# Range of the tail formula for a dipole layer

We summed the field at one site of an infinite square lattice (spacing $a$) of equal, parallel dipoles $p$ normal to the plane. Neighbours within a radius $R$ were added directly; the rest were replaced by a uniform dipole density, which contributes $2\pi p/(a^2R)$ in units with $4\pi\varepsilon_0=1$. After the spike just above $R=3a$ (Fig. 1b), the error re-enters the 1% band at about $3.3a$ and stays there. Without the tail term, the same accuracy requires $R\approx70a$.

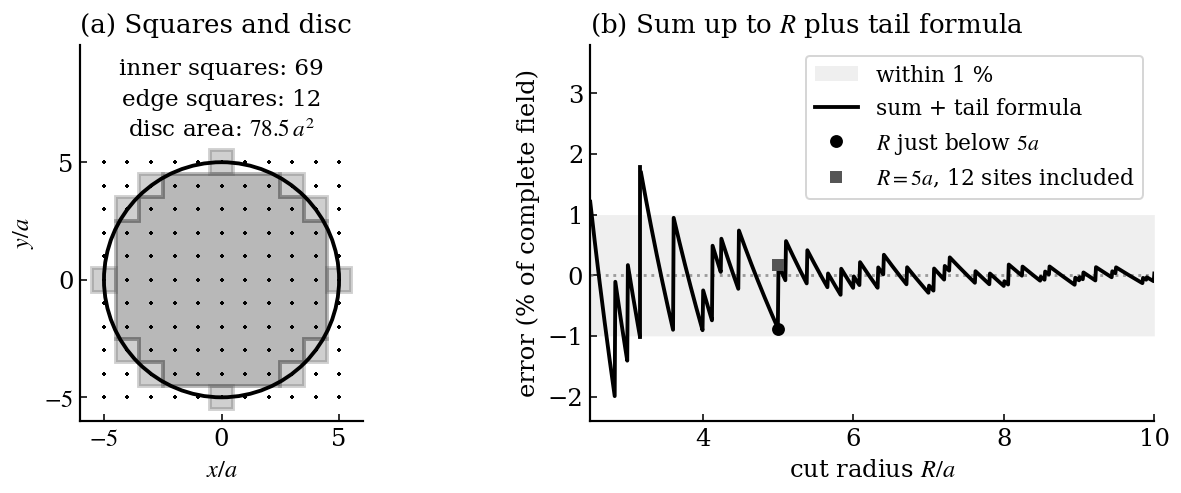

**Figure 1.** (a) Unit squares of the sites inside (dark) and exactly on (light) a circle of radius $5a$. (b) Error in field magnitude of the direct sum plus tail, relative to the complete field, $9.034\,p/a^3$.

The remaining error is mainly a counting error at the rim. Just below $R=5a$, the 69 inner squares fall short of the disc area by 9.5. At $p/(125a^3)$ per site, this predicts an error of $-9.5/(125\times9.034)=-0.84\%$. Including the 12 edge sites turns the deficit into an excess of 2.5 squares, or $+0.22\%$. The circle and square markers in Fig. 1b lie close to these two estimates.